# Carrier–LO-phonon quantum kinetics: comments on the memory, its Markov limit and the four-wave-mixing beat

**Conventions for all comments.** Energies are $\varepsilon_k$, spin is suppressed, and the LO phonons have one frequency $\omega$. The electron–phonon Hamiltonian is

$$H_{\rm int}=\sum_{k,q} g_q\,c^\dagger_{k+q}c_k\,(b_q+b^\dagger_{-q}),\qquad g_{-q}=g_q^*,\quad g_0=0 .$$

The state is spatially homogeneous, with $f_k=\langle c_k^\dagger c_k\rangle$ and $N=\langle b_q^\dagger b_q\rangle$. The phonons are incoherent, so $\langle b_q\rangle=\langle b_qb_{q'}\rangle=0$. Expectation values obey $i\hbar\,\partial_t\langle A\rangle=\langle[A,H]\rangle$.

## Comment 1. What "eliminating" the phonon-assisted density matrix means

**Problem.** Find the equation for $f_k$, close it at the level of one-phonon-assisted quantities, and remove these. Which function of time is the memory kernel?

**Solution.** Define $S_{k,q}=g_q\langle c^\dagger_{k+q}c_k b_q\rangle$. The commutator of $c_k^\dagger c_k$ with $H_{\rm int}$ gives four sums. Relabelling $q\to-q$ in the two that contain $b^\dagger$ turns them into complex conjugates of the other two:

$$\partial_t f_k=\frac{2}{\hbar}\sum_q\left(\operatorname{Im}S_{k-q,q}-\operatorname{Im}S_{k,q}\right).$$

No approximation has been made so far. The equation for $S$ has a free part, set by the energy mismatch

$$\Delta_{k,q}=\varepsilon_{k+q}-\varepsilon_k-\hbar\omega ,$$

and a source. In the source, the commutator of two products has to be kept as a difference of products:

$$[Ab_q,\,Bb_q^\dagger]=AB\,b_qb_q^\dagger-BA\,b_q^\dagger b_q,\qquad A=c^\dagger_{k+q}c_k,\quad B=c_k^\dagger c_{k+q}.$$

This is where the factors $N+1$ and $N$ part company. Factorising into occupations (the closure premise) gives

$$i\hbar\,\partial_tS_{k,q}=-\Delta_{k,q}S_{k,q}+|g_q|^2Q_{k,q},$$
$$Q_{k,q}=(N+1)f_{k+q}(1-f_k)-Nf_k(1-f_{k+q}).$$

$Q$ is emission $k+q\to k$ minus absorption $k\to k+q$. With $S=0$ at $t=0$ (no initial correlation), integration yields

$$S_{k,q}(t)=\frac{|g_q|^2}{i\hbar}\int_0^t e^{i\Delta_{k,q}(t-t')/\hbar}\,Q_{k,q}(t')\,dt'.$$

Its imaginary part contains $-\cos$, so

$$\partial_tf_k=\frac{2}{\hbar^2}\sum_q|g_q|^2\int_0^t dt'\left[\cos\frac{\Delta_{k-q,q}(t-t')}{\hbar}\,\bigl(-Q_{k-q,q}(t')\bigr)+\cos\frac{\Delta_{k,q}(t-t')}{\hbar}\,Q_{k,q}(t')\right].$$

The memory kernel is therefore a cosine. The familiar $\sin(\Delta t/\hbar)/\Delta$ is its time integral, and it appears after $Q$ has been taken out of the integral.

## Comment 2. In which sense $\sin(\Delta t/\hbar)/\Delta$ becomes $\pi\delta(\Delta)$

**Problem.** Take $Q$ constant over the memory integral. Show how the Boltzmann equation arises, and identify the energy that sets the required time.

**Solution.** With $Q$ outside,

$$\int_0^t\cos\frac{\Delta\tau}{\hbar}\,d\tau=\hbar\,\frac{\sin(\Delta t/\hbar)}{\Delta}.$$

For one fixed $\Delta\neq0$ this has no limit as $t\to\infty$: it keeps oscillating with amplitude $\hbar/|\Delta|$. At $\Delta=0$ it equals $t$ and grows. The delta function belongs to the sum over final states. Let the rest of the summand, as a function of $\Delta$, be a Gaussian of width $w$ centred at $\Delta=0$, and call

$$J(t)=\int_{-\infty}^{\infty}\frac{\sin(\Delta t/\hbar)}{\Delta}\,e^{-\Delta^2/2w^2}\,d\Delta .$$

Differentiation with respect to $t$ removes the denominator and leaves a Gaussian Fourier integral,

$$\frac{dJ}{dt}=\frac{\sqrt{2\pi}\,w}{\hbar}\,e^{-w^2t^2/2\hbar^2}\quad\Longrightarrow\quad J(t)=\pi\,\operatorname{erf}\!\left(\frac{wt}{\sqrt2\,\hbar}\right).$$

This tends to $\pi$, the value that $\pi\delta(\Delta)$ gives. The condition is $t\gg\hbar/w$, where $w$ is the energy range over which the summand varies; the mismatch of a single transition does not enter. At $t=2\hbar/w$ the fraction 0.954 of the limit is reached.

Inserting $\pi\hbar\,\delta(\Delta)$ gives the Boltzmann equation

$$\partial_tf_k=\frac{2\pi}{\hbar}\sum_q|g_q|^2\left[\delta(\Delta_{k,q})\,Q_{k,q}-\delta(\Delta_{k-q,q})\,Q_{k-q,q}\right].$$

Two premises were used: $Q$ is constant over the memory, and $t\gg\hbar/w$.

The delta function also brings in the thermal fixed point. For a Fermi function $f$ and a Bose function $N$ of equal temperature,

$$\frac{f_{k+q}}{1-f_{k+q}}\,\frac{1-f_k}{f_k}=e^{-(\varepsilon_{k+q}-\varepsilon_k)/k_BT},\qquad \frac{N}{N+1}=e^{-\hbar\omega/k_BT}.$$

The two agree, and $Q$ vanishes, when $\Delta=0$. For $\Delta\ne0$ they differ, so a Fermi function switched on without correlations still starts to change.

## Comment 3. The kernel for Fröhlich coupling

**Problem.** One state $k$ of a parabolic band of mass $m_e$ is weakly occupied at $t=0$. All other states are empty and $N=0$. Find the emission rate $W(t)$ to first order in $|g_q|^2$, and its long-time limit, for

$$|g_q|^2=\frac{e^2\hbar\omega}{2\varepsilon_0Vq^2}\left(\frac1{\epsilon_\infty}-\frac1{\epsilon_s}\right).$$

**Solution.** To this order $Q_{k-q,q}=f_k(0)$, so $\partial_tf_k=-W(t)f_k(0)$. Measure wave vectors in units of $\sqrt{2m_e\omega/\hbar}$ and time as $s=\omega\tau$, and put $x=\varepsilon_k/\hbar\omega$. The phase is then $\Delta\tau/\hbar=-s(1+q^2-2\mathbf k\cdot\mathbf q)$ with $|\mathbf k|=\sqrt x$. With the dimensionless coupling

$$\alpha=\frac{e^2}{4\pi\varepsilon_0\hbar}\left(\frac1{\epsilon_\infty}-\frac1{\epsilon_s}\right)\sqrt{\frac{m_e}{2\hbar\omega}}$$

all prefactors combine to $\alpha\omega/\pi^2$:

$$W(t)=\frac{\alpha\omega}{\pi^2}\int_0^{\omega t}ds\,\operatorname{Re}\int\frac{d^3q}{q^2}\,e^{-is(1+q^2-2\mathbf k\cdot\mathbf q)}.$$

The factor $1/q^2$ cancels the $q^2$ of the volume element. The angles give $4\pi\sin(a)/a$ with $a=2s\sqrt x\,q$. Write $\sin(a)/a=\int_0^1\cos(au)\,du$. What remains is a Gaussian integral, made convergent by $is\to is+0^+$:

$$\int_0^\infty\cos(2s\sqrt x\,qu)\,e^{-isq^2}dq=\frac12\sqrt{\frac{\pi}{s}}\;e^{-i\pi/4}\,e^{isxu^2}.$$

Hence

$$\boxed{W(t)=\frac{2\alpha\omega}{\sqrt\pi}\int_0^{\omega t}\frac{ds}{\sqrt s}\int_0^1du\,\cos\!\left[s(1-xu^2)+\frac{\pi}{4}\right]}$$

*Early times.* For $s\to0$ the cosine is $1/\sqrt2$, so $W\simeq2\alpha\omega\sqrt{2\omega t/\pi}$. This does not depend on $x$: an electron with $x<1$, below the emission threshold, also starts to emit.

*Late times.* The phase $\pi/4$ now does the work of energy conservation. For a real number $\beta\neq0$,

$$\int_0^\infty\frac{ds}{\sqrt s}\cos\!\left(\beta s+\frac\pi4\right)=\begin{cases}0,&\beta>0\\ \sqrt{\pi/|\beta|},&\beta<0.\end{cases}$$

With $\beta=1-xu^2$, the range $u>1/\sqrt x$ contributes, and it exists when $x>1$:

$$\Gamma=W(\infty)=2\alpha\omega\int_{1/\sqrt x}^1\frac{du}{\sqrt{xu^2-1}}=2\alpha\omega\,\frac{\operatorname{arcosh}\sqrt x}{\sqrt x}.$$

This is the golden-rule rate. For $x<1$ the limit is zero: the emission rate dies out.

## Comment 4. Why the beat is not at $\omega$

**Problem.** A pulse excites electron–hole pairs with wave vector $k$ and excess energy $E_x=\hbar^2k^2/2\mu$ above the gap, where $1/\mu=1/m_e+1/m_h$. Which other interband polarisation does one phonon connect to $p_k$, and at what difference frequency?

**Solution.** Light creates pairs of zero total momentum, $c_k^\dagger v_k|0\rangle$, where $|0\rangle$ has a full valence band, an empty conduction band and no phonon. If the electron alone emits a phonon, the pair becomes $c_{k'}^\dagger v_k|0\rangle$ plus a phonon. This state has no interband polarisation. It becomes optically active when the hole absorbs the same phonon, which gives $c_{k'}^\dagger v_{k'}|0\rangle$. "Coupled by one phonon" thus means one phonon passed from electron to hole, in two interaction steps.

Let the first step conserve energy, as the delta function of comment 2 selects it:

$$\frac{\hbar^2}{2m_e}(k^2-k'^2)=\hbar\omega .$$

The transition energies of $p_k$ and $p_{k'}$ contain the reduced mass, because electron and hole both end at $k'$. Their difference is

$$\hbar D=\frac{\hbar^2}{2\mu}(k^2-k'^2)=\frac{m_e}{\mu}\,\hbar\omega\quad\Longrightarrow\quad \boxed{D=\left(1+\frac{m_e}{m_h}\right)\omega}$$

The term $1$ is the electron's energy loss. The term $m_e/m_h$ is the difference of the hole energies at $k$ and $k'$.

Exchanging the roles of the carriers gives $(1+m_h/m_e)\,\omega$ for emission by the hole. The thresholds separate the two cases. The electron carries the share $m_h/(m_e+m_h)$ of $E_x$, so it can emit for $E_x>(1+m_e/m_h)\hbar\omega$. The hole can emit for $E_x>(1+m_h/m_e)\hbar\omega$. For $m_e<m_h$ there is a window in which energy conservation admits electron emission and forbids hole emission.

## Comment 5. From two polarisations to the four-wave-mixing signal

**Problem.** Pulse 1 weakly excites $p_k$ at time zero. Pulse 2, short compared with $1/D$ and of area $\theta$ for every wave vector, follows after the delay $\tau$. Find the intensity emitted along $2\mathbf k_2-\mathbf k_1$ directly after pulse 2, to second order in the phonon coupling.

**Solution.** *What pulse 2 does.* With its phase $\varphi_2=\mathbf k_2\cdot\mathbf r$, it rotates each pair of band states by

$$U=\cos\frac\theta2-i\sin\frac\theta2\left(e^{i\varphi_2}c_k^\dagger v_k+e^{-i\varphi_2}v_k^\dagger c_k\right)$$

in the space with one electron at $k$. The polarisation operator $v_k^\dagger c_k$ then acquires the term $\sin^2(\theta/2)\,e^{2i\varphi_2}\,c_k^\dagger v_k$. Its expectation value contains $p_k^*$ and hence $e^{-i\mathbf k_1\cdot\mathbf r}$, which is the wanted direction. The signal at its start is

$$I(\tau)\propto\sin^4\frac\theta2\,\left|\sum_kp_k(\tau)\right|^2 .$$

*What the phonon does during the delay.* Keep the path of comment 4, with amplitudes $c_1$ (pair at $k$), $c_a$ (electron at $k'$, hole still at $k$, one phonon) and $c_2$ (pair at $k'$). Energies counted from the first state are $0,\,0,\,-\hbar D$. Electron and hole have opposite charge, so the two couplings are $\hbar G$ and $-\hbar G$, with the phase of $g_q$ absorbed into $c_a$:

$$i\dot c_1=Gc_a,\qquad i\dot c_a=Gc_1-Gc_2,\qquad i\dot c_2=-Dc_2-Gc_a .$$

Starting from $c_1=1$, the first order is $c_a=-iG\tau$. The second order is $c_1=1-G^2\tau^2/2$ and

$$c_2=G^2\int_0^\tau t'e^{iD(\tau-t')}dt'=\frac{G^2}{D^2}\left(1+iD\tau-e^{iD\tau}\right).$$

The secular term $iD\tau$ is imaginary and drops out of the intensity at this order:

$$|c_1+c_2|^2=1-G^2\tau^2+\frac{2G^2}{D^2}\left(1-\cos D\tau\right)+O(G^4).$$

The signal is modulated in the delay at $D=(1+m_e/m_h)\,\omega$. In isotropic bands every $k'$ on the energy-conserving sphere has the same $D$. Summing over the sphere replaces $G^2$ by $\sum G^2$ and leaves the frequency unchanged.

## Comment 6. Numbers for ZnSe

**Problem.** Apply the results to a cold ZnSe model crystal with parabolic isotropic bands, $N=0$ and unscreened Fröhlich coupling, without Coulomb interaction between electron and hole. The excess energy is $E_x=$ 60 meV. Find the coupling, the approach to the golden rule, and the beat period.

**Solution.** *Inputs.* Compiled values are the LO and TO wavenumbers 252 and 213 cm⁻¹ (Talwar 2016), $m_e=$ 0.13 free-electron masses (Karazhanov 2005), $\epsilon_s=$ 9.1 (Palmer 2008) and $\epsilon_\infty=$ 5.9 (Rakita 2019). They are used as temperature-independent parameters. The hole mass is an assumed 0.6 free-electron masses, so the results below belong to the model.

*Phonon and window.* The quantum is $\hbar\omega=$ 31.2 meV and the lattice period $2\pi/\omega=$ 132 fs. Electron emission opens at $E_x=$ 38.0 meV and hole emission at 175 meV. The chosen excess lies between them. The electron starts with $x=$ 1.58.

*Coupling and rate.* The dielectric constants give $\alpha=$ 0.448 and a golden-rule lifetime $1/\Gamma=$ 42.1 fs. The Lyddane–Sachs–Teller relation $\epsilon_s/\epsilon_\infty=\omega_{\rm LO}^2/\omega_{\rm TO}^2$ offers a second route to the bracket in $\alpha$, namely $(1-\omega_{\rm TO}^2/\omega_{\rm LO}^2)/\epsilon_\infty$. It gives $\alpha=$ 0.364 and $1/\Gamma=$ 51.8 fs. Both lifetimes are shorter than one lattice period. An occupation that decays this fast is not constant over a lattice period, so $Q$ cannot be taken out of a memory integral of that length.

*Approach to the golden rule.* The boxed formula of comment 3 gives, to first order in the coupling and independently of $\alpha$:

| $t$ (fs) | $W(t)/\Gamma$ |
|---|---|
| 5 | 0.668 |
| 20 | 1.14 |
| 50 | 1.13 |
| 100 | 0.856 |
| 200 | 1.01 |

The rate begins below the golden-rule value and has overshot it by the second row.

Above the emission threshold the rate settles towards the golden-rule value, whereas below the threshold it rises at first as well but then dies out. The plot shows this for $W(t)/\alpha\omega$ at $E_x=$ 60 meV and 20 meV, with $\hbar\omega=$ 31.2 meV and $m_e/m_h=$ 0.217 held fixed.

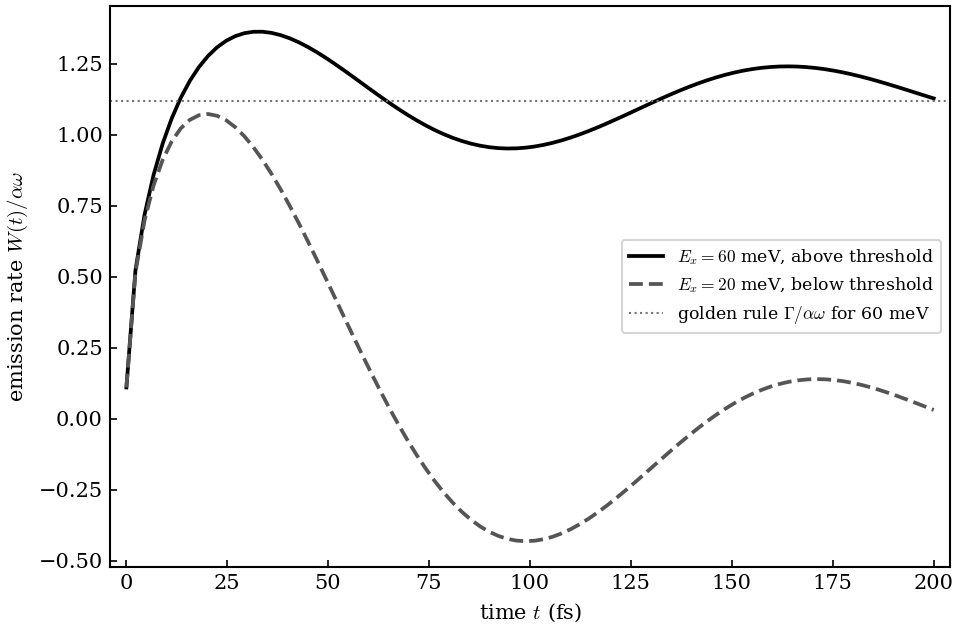

*Beat.* The mass ratio is $m_e/m_h=$ 0.217, so

$$T_{\rm beat}=\frac{2\pi}{(1+m_e/m_h)\,\omega}$$

equals 109 fs, which is shorter than the lattice period by 23.6 fs. The beat energy $\hbar D$ is 38.0 meV, and the partner polarisation $p_{k'}$ lies 22.0 meV above the gap.

*Damping.* The weight $|c_1|^2$ is the probability that the electron has not yet emitted. At the constant rate $\Gamma$ it falls to 0.0753 within one beat period. The coupling that creates the modulation thus also damps the polarisation that carries it, while $D$ contains the masses and $\omega$ and no $\alpha$.